# Polar decomposition of the scattering matrix

A coherent conductor connects a left and a right lead, each with $N$ propagating modes at the energy considered. Spin is included in the count $N$. The modes are normalised to unit flux, and the incoming amplitudes $a=(a_L,a_R)$ and outgoing amplitudes $b=(b_L,b_R)$ obey

$$b=Sa,\qquad S=\begin{pmatrix} r & t'\\ t & r'\end{pmatrix},$$

with $N\times N$ blocks. Current conservation makes $S$ unitary. A dagger denotes the adjoint, a superscript $T$ on a matrix its transpose, and a star complex conjugation. The diagonal matrix $\mathcal T=\mathrm{diag}(T_1,\dots,T_N)$ holds transmission eigenvalues, and $\mathcal R=1-\mathcal T$.

## Problem 1: One set of eigenvalues for both directions

Show that $t^\dagger t$ and $t'^\dagger t'$ have the same eigenvalues $T_n$, and that $0\le T_n\le 1$.

**Solution.** The upper left blocks of $S^\dagger S=1$ and $SS^\dagger=1$ read

$$r^\dagger r+t^\dagger t=1,\qquad rr^\dagger+t't'^\dagger=1 .$$

For a square matrix $A$, the products $A^\dagger A$ and $AA^\dagger$ have the same eigenvalues with the same multiplicities. Hence $t^\dagger t=1-r^\dagger r$ has the spectrum of $1-rr^\dagger=t't'^\dagger$, which is the spectrum of $t'^\dagger t'$. Both $t^\dagger t$ and $1-t^\dagger t=r^\dagger r$ are positive semidefinite, so $0\le T_n\le1$.

## Problem 2: The decomposition

Show that every unitary $S$ can be written with four unitary $N\times N$ matrices $U,V,U',V'$ as

$$S=\begin{pmatrix}U&0\\0&V\end{pmatrix}
\begin{pmatrix}-\sqrt{\mathcal R}&\sqrt{\mathcal T}\\ \sqrt{\mathcal T}&\sqrt{\mathcal R}\end{pmatrix}
\begin{pmatrix}U'&0\\0&V'\end{pmatrix}.$$

Include the cases $T_n=0$ and $T_n=1$.

**Solution.** The singular value decomposition gives $t=V\sqrt{\mathcal T}\,U'$ with unitary $V$ and $U'$.

*Reflection on the left.* Since $r^\dagger r=1-t^\dagger t$, the matrix $rU'^\dagger$ satisfies

$$(rU'^\dagger)^\dagger(rU'^\dagger)=\mathcal R .$$

Its columns are therefore mutually orthogonal with lengths $\sqrt{1-T_n}$. Divide each nonzero column by minus its length, and complete the resulting orthonormal set to a basis. These vectors form a unitary $U$ with $r=-U\sqrt{\mathcal R}\,U'$.

*Reflection on the right.* The lower right block of $SS^\dagger=1$ is $tt^\dagger+r'r'^\dagger=1$, so $(V^\dagger r')(V^\dagger r')^\dagger=\mathcal R$. The same argument applied to rows gives a unitary $W$ with $r'=V\sqrt{\mathcal R}\,W$.

*The remaining block.* Define $X=U^\dagger t'W^\dagger$. Multiplication by unitary matrices preserves unitarity, so

$$\begin{pmatrix}-\sqrt{\mathcal R}&X\\ \sqrt{\mathcal T}&\sqrt{\mathcal R}\end{pmatrix}$$

is unitary. Orthogonality of its two block columns, and of its two block rows, gives

$$\sqrt{\mathcal R}\,(X-\sqrt{\mathcal T})=0,\qquad (X-\sqrt{\mathcal T})\sqrt{\mathcal R}=0 .$$

Thus $X$ agrees with $\sqrt{\mathcal T}$ in every row and every column that has $T_n<1$. What remains is a block $Q$ on the indices with $T_n=1$. The first block row gives $XX^\dagger=1-\mathcal R=\mathcal T$, so $Q$ is unitary. Let $\tilde Q$ equal $Q$ on these indices and the identity on the others. Then $X=\sqrt{\mathcal T}\,\tilde Q$ and $\sqrt{\mathcal R}\,\tilde Q=\sqrt{\mathcal R}$. With $V'=\tilde QW$,

$$t'=U\sqrt{\mathcal T}\,V',\qquad r'=V\sqrt{\mathcal R}\,V',$$

which completes the decomposition.

## Problem 3: The freedom left in the factors

Let $0<T_n<1$ for all $n$. Find how two decompositions of the same $S$, with the same ordering of the $T_n$, are related.

**Solution.** Mark the factors of the second decomposition by a subscript 1. Define

$$A=U^\dagger U_1,\quad B=V^\dagger V_1,\quad C=U'U_1'^\dagger,\quad D=V'V_1'^\dagger .$$

Equating the two forms of $rr^\dagger$ shows that $A$ commutes with $\mathcal R$, and hence with $\mathcal T$. Equating the two forms of $tt^\dagger$ shows that $B$ commutes with $\mathcal T$. The blocks $r$, $t$ and $t'$ then give

$$\sqrt{\mathcal R}\,C=\sqrt{\mathcal R}\,A,\qquad \sqrt{\mathcal T}\,C=\sqrt{\mathcal T}\,B,\qquad \sqrt{\mathcal T}\,D=\sqrt{\mathcal T}\,A .$$

Both square roots are invertible, so $A=B=C=D\equiv\Phi$. Therefore

$$U_1=U\Phi,\quad V_1=V\Phi,\quad U_1'=\Phi^\dagger U',\quad V_1'=\Phi^\dagger V',\qquad [\Phi,\mathcal T]=0 .$$

Conversely, any unitary $\Phi$ that commutes with $\mathcal T$ gives a valid decomposition, because it cancels in all four blocks.

## Problem 4: Time reversal without and with spin-orbit coupling

Let the Hamiltonian commute with an antiunitary time-reversal operator $\Theta$, where $\Theta^2=\epsilon$. For a spinless electron, or for one spin species of a spin-independent Hamiltonian described by its orbital motion, $\epsilon=+1$. For an electron whose spin is coupled to its orbital motion, $\epsilon=-1$. Take $\Theta\varphi_n$ as the outgoing partner of each incoming mode $\varphi_n$, and let $0<T_n<1$. Find the constraint on $S$ and on the four unitary factors.

**Solution.** In the leads a scattering state is $\sum_n(a_n\varphi_n+b_n\Theta\varphi_n)$. Its time reverse is

$$\sum_n\left(\epsilon b_n^*\varphi_n+a_n^*\Theta\varphi_n\right),$$

which is a scattering state at the same energy. Hence $a^*=\epsilon Sb^*=\epsilon SS^*a^*$ for every $a$, so $SS^*=\epsilon$. With unitarity this becomes

$$S^T=\epsilon S .$$

The middle factor of the decomposition is symmetric. Transposing the decomposition and multiplying by $\epsilon$ therefore gives a second decomposition of $S$, with left factors $\epsilon U'^T,\epsilon V'^T$ and right factors $U^T,V^T$. Problem 3 supplies a unitary $\Phi$, commuting with $\mathcal T$, such that

$$\epsilon U'^T=U\Phi,\qquad U'=\Phi U^T,\qquad \epsilon V'^T=V\Phi,\qquad V'=\Phi V^T .$$

The transpose of the first relation is $U'=\epsilon\Phi^TU^T$. Comparison with the second gives $\Phi^T=\epsilon\Phi$.

**Case $\epsilon=+1$.** A unitary matrix $\Phi$ has a unitary square root $\Psi$ that is a polynomial in $\Phi$. Here $\Psi$ is symmetric and commutes with $\mathcal T$. Replace $U,V$ by $U\Psi,V\Psi$ and $U',V'$ by $\Psi^\dagger U',\Psi^\dagger V'$. The new factors satisfy

$$U'=U^T,\qquad V'=V^T .$$

**Case $\epsilon=-1$.** Since $\Phi$ commutes with $\mathcal T$, it is block diagonal, with one block for each distinct eigenvalue. A block $\Phi_d$ of size $d$ is antisymmetric and unitary, so

$$\det\Phi_d=\det\Phi_d^T=(-1)^d\det\Phi_d\neq0 .$$

Each $d$ is therefore even: the transmission eigenvalues come in equal pairs. This is Kramers degeneracy of the transmission eigenvalues.

A normal form follows within each block. Choose a unit vector $x$ and set $y=-\Phi_dx^*$. The number $x^\dagger\Phi_dx^*$ equals its own negative by antisymmetry, so $y$ is orthogonal to $x$. Also $\Phi_d\Phi_d^*=-1$, which gives $\Phi_dy^*=x$. For $z$ orthogonal to $x$ and $y$, antisymmetry makes $\Phi_dz^*$ orthogonal to both, so the construction can be repeated on the remaining space. Collecting the vectors $x,y,\dots$ of all blocks as columns of a unitary $K$ yields

$$\Phi=KJK^T,\qquad J=\bigoplus\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad [K,\mathcal T]=0 .$$

Replacing $U,V$ by $UK,VK$ and $U',V'$ by $K^\dagger U',K^\dagger V'$ gives

$$U'=JU^T,\qquad V'=JV^T .$$

The sign $\Theta^2=-1$ thus places the matrix $J$ between the factors.

## Problem 5: Eigenchannels, conductance and noise

Show that the conductor acts as $N$ independent two-port scatterers. Express its conductance and shot noise through the $T_n$. Take noninteracting electrons, zero temperature, and $S$ independent of energy across the bias window.

**Solution.** Let $e_n$ be the $n$th unit vector. The incoming vectors $U'^\dagger e_n$ on the left and $V'^\dagger e_n$ on the right scatter into the outgoing vectors $Ue_n$ on the left and $Ve_n$ on the right, with the matrix

$$\begin{pmatrix}-\sqrt{1-T_n}&\sqrt{T_n}\\ \sqrt{T_n}&\sqrt{1-T_n}\end{pmatrix}.$$

Different $n$ do not mix. Since $t^\dagger t=U'^\dagger\mathcal TU'$, the Landauer formula gives

$$G=\frac{e^2}{h}\,\mathrm{Tr}\,t^\dagger t=\frac{e^2}{h}\sum_{n=1}^N T_n .$$

For bias $V_b>0$, the one-sided zero-frequency noise density is

$$S_I=\frac{2e^3V_b}{h}\,\mathrm{Tr}\left[t^\dagger t(1-t^\dagger t)\right]=\frac{2e^3V_b}{h}\sum_{n=1}^N T_n(1-T_n).$$

The four unitary factors drop out of both quantities.

## Problem 6: An atomic contact with spin-orbit coupling

A metal filament through a memory oxide narrows to an atomic contact. Model it as a coherent conductor with spin-orbit coupling, time-reversal symmetry and an assumed $N=4$ modes per lead, with $0<T_n<1$. The conditions of Problem 5 hold. The given readings for this model are a bias of 0.01 V, a current of 10⁻⁶ A and a one-sided noise density of 8.0 × 10⁻²⁶ A$^2$ s, the unit A$^2$ s being equal to A$^2$/Hz. Find all transmission eigenvalues and the share of the current carried by each pair.

**Solution.** By Problem 4 the four eigenvalues are $T_a,T_a,T_b,T_b$, with $T_a\ge T_b$. Two readings therefore determine two unknowns. Define

$$g=\frac{hI}{2e^2V_b}=T_a+T_b,\qquad
f=\frac{S_I}{2eI}=\frac{T_a(1-T_a)+T_b(1-T_b)}{T_a+T_b}.$$

The readings give $g=$ 1.29 and a Fano factor $f=$ 0.250. The second definition implies $T_a^2+T_b^2=g(1-f)$, so

$$(T_a-T_b)^2=2(T_a^2+T_b^2)-(T_a+T_b)^2=2g(1-f)-g^2 .$$

Hence

$$T_{a,b}=\frac12\left[g\pm\sqrt{2g(1-f)-g^2}\right].$$

The transmission eigenvalues $T_a$ and $T_b$ are plotted against the Fano factor $f$, with $g$ held at 1.29. As $f$ increases, the two values approach each other and merge at $f=1-g/2=$ 0.355. The vertical line marks the Fano factor obtained from the readings, where the two pairs are clearly separated.

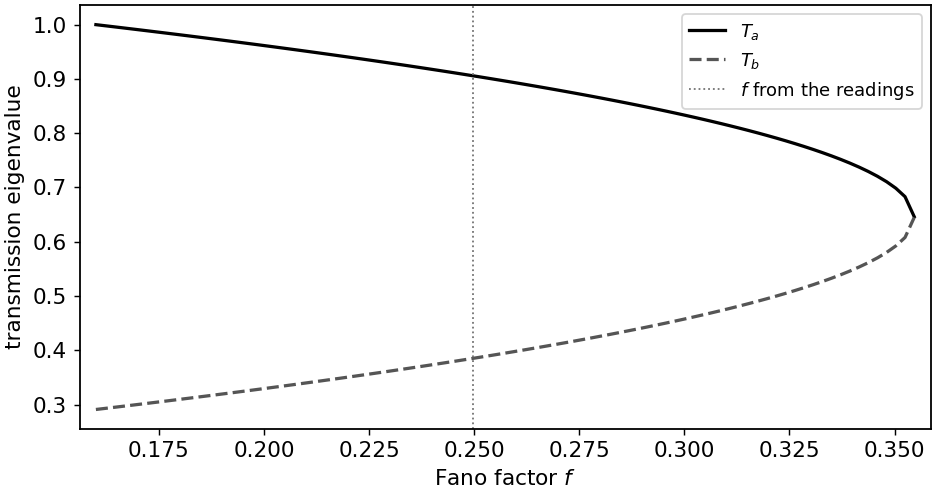

| Kramers pair | Eigenvalue of each member | Share of current (%) |
|---|---|---|
| $a$ | 0.906 | 70.2 |
| $b$ | 0.385 | 29.8 |

Both eigenvalues lie strictly between 0 and 1, as the premises require. With $\mathcal T=\mathrm{diag}(T_a,T_a,T_b,T_b)$ the scattering matrix of the contact has the blocks

$$r=-U\sqrt{\mathcal R}\,JU^T,\quad t=V\sqrt{\mathcal T}\,JU^T,\quad t'=U\sqrt{\mathcal T}\,JV^T,\quad r'=V\sqrt{\mathcal R}\,JV^T .$$

Because $J$ is antisymmetric and commutes with $\mathcal T$, these blocks satisfy $r^T=-r$, $r'^T=-r'$ and $t'^T=-t$, as $S^T=-S$ demands.

The readings fix $\mathcal T$ and leave $U$ and $V$ undetermined. A spin-independent contact with two orbital eigenchannels of transmission $T_a$ and $T_b$, each occurring once per spin, would give the same current and noise. These two readings therefore cannot establish the presence of spin-orbit coupling; the spin rotations it produces are contained in $U$ and $V$.